# Limits and scaling of the Te$^{15+}$ 4d–$n$p series

**Premises.** The ion, of charge $q=$ 15, has one electron outside a frozen, closed core with $N=$ 36 electrons and net charge $\zeta=q+1$. The model is nonrelativistic, with an infinitely heavy nucleus. The 4p shell is full, so $n\ge5$. We assume $n$-independent quantum defects $\delta_d=$ 0.8 and $\delta_p=$ 0.95; all results are the model's.

## 1. Find the scales and line energies

Outside the core, $\hbar$, $m_e$ and $\kappa=\zeta e^2/4\pi\varepsilon_0$ form the length $\hbar^2/m_e\kappa=a_0/\zeta$ and the energy $m_e\kappa^2/\hbar^2=2R_\zeta$, where $R_\zeta=\mathrm{Ry}\,\zeta^2=$ 3483 eV.

For binding energy $R_\zeta/\nu^2$ and $x=\zeta r/a_0$, the Coulomb phase between the turning points, in Langer's form, is

$$\int\sqrt{\frac2x-\frac1{\nu^2}-\frac{(l+\frac12)^2}{x^2}}\,dx=\pi\left(\nu-l-\tfrac12\right).$$

The core adds $\pi\delta_l$, which defines the defect. Bohr–Sommerfeld quantisation sets the sum to $\pi(n-l-\frac12)$, so $\nu=n-\delta_l$. With $\nu_d=4-\delta_d$ and henceforth $\nu=n-\delta_p$,

$$E_n=R_\zeta\left[\frac1{\nu_d^2}-\frac1{\nu^2}\right],\qquad I=E_\infty=\frac{R_\zeta}{\nu_d^2}.$$

## 2. Vary the principal quantum number

**Small separation.** For $\Delta=\nu-\nu_d\ll\nu_d$,

$$E_n=\frac{2R_\zeta\Delta}{\nu_d^3}\left[1-\frac{3\Delta}{2\nu_d}+\dots\right].$$

**Large $n$.** The lines approach the ionisation limit as $I-E_n=R_\zeta/\nu^2$, with spacing

$$S_n=E_{n+1}-E_n=\frac{R_\zeta(2\nu+1)}{\nu^2(\nu+1)^2}=\frac{2R_\zeta}{\nu^3}\left[1-\frac{3}{2\nu}+\dots\right].$$

Substituting $\nu=n-\delta_p$ gives

$$S_n=\frac{2R_\zeta}{n^3}\left[1+\frac{3(\delta_p-\frac12)}{n}+O(n^{-2})\right].$$

The $n^{-3}$ law is therefore asymptotic; its leading correction falls to 10% at $n=$ 13.5.

**Crossovers.** Linear growth gives way to saturation around $E_n=I/2$, where $n=\delta_p+\sqrt2\,\nu_d=$ 5.48, between the first two lines. The spacing falls to an assumed linewidth $\Gamma=$ 1 eV at

$$n\simeq(2R_\zeta/\Gamma)^{1/3}+\delta_p-\tfrac12,$$

which is 19.5; higher lines overlap.

## 3. Vary the defects

**Small defects.** For $\delta_d\ll4$ and $\delta_p\ll n$,

$$\frac{E_n}{R_\zeta}=\frac1{16}-\frac1{n^2}+\frac{\delta_d}{32}-\frac{2\delta_p}{n^3}+\dots$$

The two corrections cancel at $n=4(\delta_p/\delta_d)^{1/3}=$ 4.24, so their sum raises every line of this series.

**Large defects.** As $\delta_d\to4$, $E_n=I(1-\nu_d^2/\nu^2)$ diverges as $\nu_d^{-2}$. The defect's contribution to $I$ equals the hydrogenic value $R_\zeta/16$ at $\delta_d=4-2\sqrt2=$ 1.17; here $I$ is 1.56 times $R_\zeta/16$. As $\delta_p\to n-4+\delta_d$, the line energy vanishes linearly in $\Delta$.

## 4. Vary the charge

**Fixed defects.** Energies scale as $\zeta^2$ and wavelengths $\lambda_n=hc/E_n$ as $\zeta^{-2}$. Take a band centred at $\lambda_0=$ 13.5 nm, with $E_0=hc/\lambda_0$. For small charge,

$$\zeta<\nu_d\sqrt{E_0/\mathrm{Ry}},$$

that is, below 8.31, the whole series lies at wavelengths longer than $\lambda_0$. For large charge,

$$\zeta>\sqrt{\frac{E_0/\mathrm{Ry}}{\nu_d^{-2}-(5-\delta_p)^{-2}}},$$

that is, above 13.6, it lies at shorter wavelengths. Between these crossovers it straddles $\lambda_0$.

The wavelengths of the first two lines and of the series limit are plotted against $\zeta$ at fixed $\delta_d=$ 0.8 and $\delta_p=$ 0.95; on logarithmic axes they are parallel lines of slope $-2$. The limit crosses $\lambda_0$ at $\zeta=$ 8.31 and the $n=5$ line at $\zeta=$ 13.6. Te$^{15+}$, with $\zeta=$ 16, lies beyond both crossovers, so its whole series falls at wavelengths shorter than $\lambda_0$.

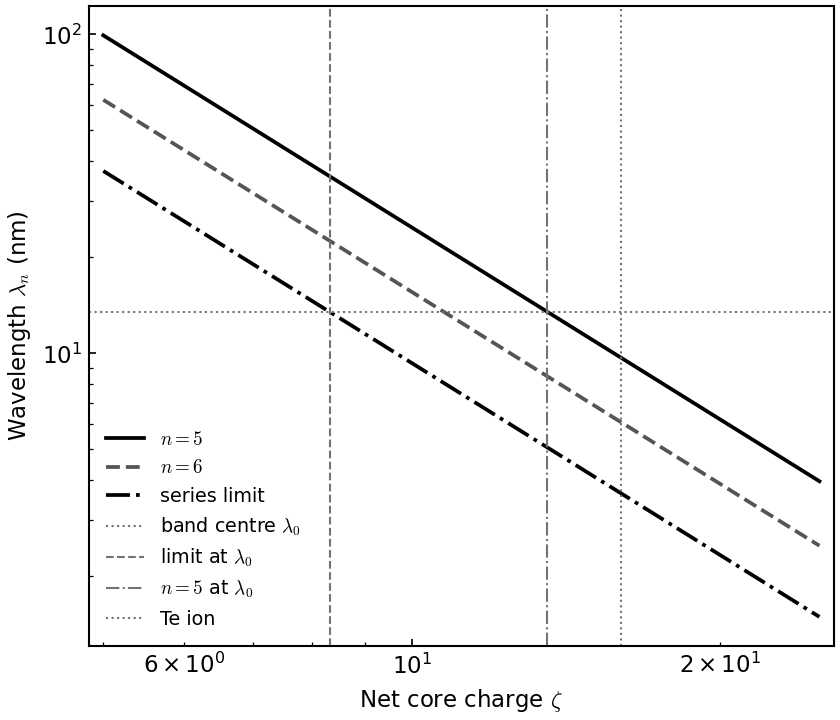

**Fixed $N$, with $\zeta\gg N$.** All radii shrink as $1/\zeta$, and the probability of finding the electron in the core falls as $n^{-3}$ at large $n$, so the shift of a level by core penetration scales as $N\zeta\,\mathrm{Ry}/n^3$. Equating this to the defect shift $2R_\zeta\delta_l/n^3$ gives $\delta_l\simeq a_l/\zeta$, with $a_l$ independent of $\zeta$. Hence

$$\frac{E_n}{\mathrm{Ry}}=\zeta^2\left(\frac1{16}-\frac1{n^2}\right)+\zeta\left(\frac{a_d}{32}-\frac{2a_p}{n^3}\right)+O(1).$$

At fixed $n$, the ratio of the second term to the first scales as $N/\zeta$. Te$^{15+}$ has $\zeta/N=$ 0.444, outside the range $\zeta\gg N$, so its numbers are taken from the unexpanded formula.

## 5. Evaluate the series

| $n$ | $E_n$ (eV) | $\lambda_n$ (nm) | $S_n$ (eV) | $n^3S_n/(2R_\zeta)$ |
|---|---|---|---|---|
| 5 | 128 | 9.70 | 75.8 | 1.36 |
| 6 | 204 | 6.09 | 41.4 | 1.28 |
| 10 | 298 | 4.17 | 8.04 | 1.15 |
| 20 | 331 | 3.75 | 0.934 | 1.07 |
| $\infty$ | 340 | 3.65 | 0 | 1 |

A band of full width 2% has its short-wavelength edge at 13.37 nm. The model series runs from 9.70 nm down to 3.65 nm and is entirely out of band.